Closed-shell orbital Hessian: limits for Li⁺

I use atomic units, a nonrelativistic Hamiltonian, real orbitals and Mulliken integrals (pq|rs); i, j are occupied, a, b virtual. I rotate both spins by exp(K), with K_ai = −K_ia = κ_ai. The occupied projector changes by δP_ai = δP_ia = κ_ai at first order, and by δP_ab = Σ_i κ_ai κ_bi, δP_ij = −Σ_a κ_ai κ_aj at second. With Fock matrix F,

δE = 2 tr(F δP) + Σ δP_pq δP_rs [2(pq|rs) − (pr|qs)].

At a canonical restricted Hartree–Fock stationary point F is diagonal, with eigenvalues ε. Collecting quadratic terms gives

H_ai,bj = ∂²E/∂κ_ai∂κ_bj = 4[(ε_a − ε_i)δ_ab δ_ij + 4(ai|bj) − (ab|ij) − (aj|bi)]. (1)

In Kohn–Sham theory the last two integrals carry the exact-exchange fraction, and the total-density change δρ = 4Σ κ_ai φ_a φ_i adds 4(ai|f_xc|bj) inside the bracket. Here f_xc is the second ρ-derivative of the density-functional part of the exchange-correlation energy.

Basis and dimensions

For two electrons and nuclear charge Z, I orthonormalise Slater 1s and 2s functions sharing an exponent ζ:

u = √(ζ³/π) exp(−ζr), v = (2ζr − 3)u/√3.

In the order uu, uv, vv, the kinetic integrals are ζ²(1/2, −1/√3, 7/6) and those of 1/r are ζ(1, −1/√3, 1). The repulsion integrals are

(uu|uu) = 5ζ/8, (uu|uv) = −5ζ/(16√3), (uu|vv) = ζ/2,
(uv|uv) = ζ/8, (uv|vv) = −ζ/(4√3), (vv|vv) = 7ζ/16.

Occupying φ = u cos θ + v sin θ gives

E = ζ²t(θ) + ζw(θ),
t = 5/3 − (4/3)cos(2θ − π/3),
w = −Z[2 − (2/√3)sin 2θ] + (φφ|φφ)/ζ.

The angle is dimensionless, so H = E″ at the minimum is an energy, and H/Z² is a function of ζ/Z and 1/Z.

Varying the charge

Since E′(0) = 4ζ(Z − 5/16 − ζ)/√3, I make u stationary by tuning ζ = Z − 5/16 > 0, with Z continuous. The gap is Δ = ε_v − ε_u = 2ζ²/3 + ζ/4, and (1) becomes

H = 4[Δ + 3(uv|uv) − (uu|vv)] = 8ζ²/3 + ζ/2.

This is positive, so u is a local minimum.

Large Z: H = (8Z²/3)[1 − 7/(16Z) + O(Z⁻²)].
Small ζ: H = (ζ/2)(1 + 16ζ/3).

The kinetic and repulsion terms cross at ζ = 3/16, or Z = 1/2. There E = −ζ² exceeds the one-electron energy −Z²/2, so the determinant is unbound.

The gap-preconditioned step θ → θ − E′/(4Δ) multiplies a small error by

q = 1 − H/(4Δ) = 3/(16Z + 1).

Thus q ≈ 1/2 − 4ζ/3 for small ζ, and q ≈ [3/(16Z)][1 − 1/(16Z)] for large Z.

For Li⁺, Z = 3, I get ζ = 2.6875 bohr⁻¹, H = 20.60 hartree, 4Δ = 21.95 hartree and q = 0.0612.

Varying the exponent at fixed charge

For a function f + ηg with small η, the minimum of f shifts by −ηg′/f″. The curvature there is

f″ + η(g″ − f‴g′/f″) + O(η²),

with derivatives taken at the unshifted minimum.

Large ζ: I take f = t and η = 1/ζ. At θ = π/6, t″ = 16/3, t‴ = 0 and w″ = 3/4 − 4Z, so

H = 16ζ²/3 − (4Z − 3/4)ζ + O(1).

Small ζ: I take f = w and η = ζ. For Li⁺, w has its minimum at θ = −0.808 rad, giving

H = 11.72ζ − 4.85ζ² + O(ζ³).

Numerical minimisation of E checks both expansions for Li⁺:

ζ = 0.3 bohr⁻¹: H = 3.087 hartree, small-ζ expansion 3.078.
ζ = 30 bohr⁻¹: H = 4468 hartree, large-ζ expansion 4462.

The leading linear and quadratic terms cross at ζ = 2.20 bohr⁻¹. The tuned exponent is 1.22 times this.

The Hessian H at the numerical minimum of E is plotted against ζ for Z = 3 on logarithmic axes, with the leading terms 11.72ζ and 16ζ²/3. It approaches the linear term at small ζ and the quadratic term at large ζ, and lies below both where they cross. The tuned exponent, with H = 20.60 hartree, falls in this crossover region, where neither leading term is accurate.

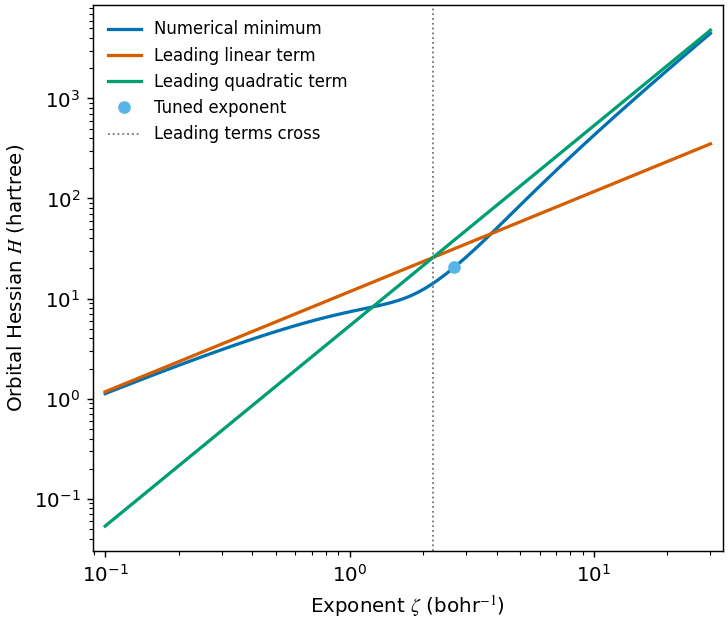

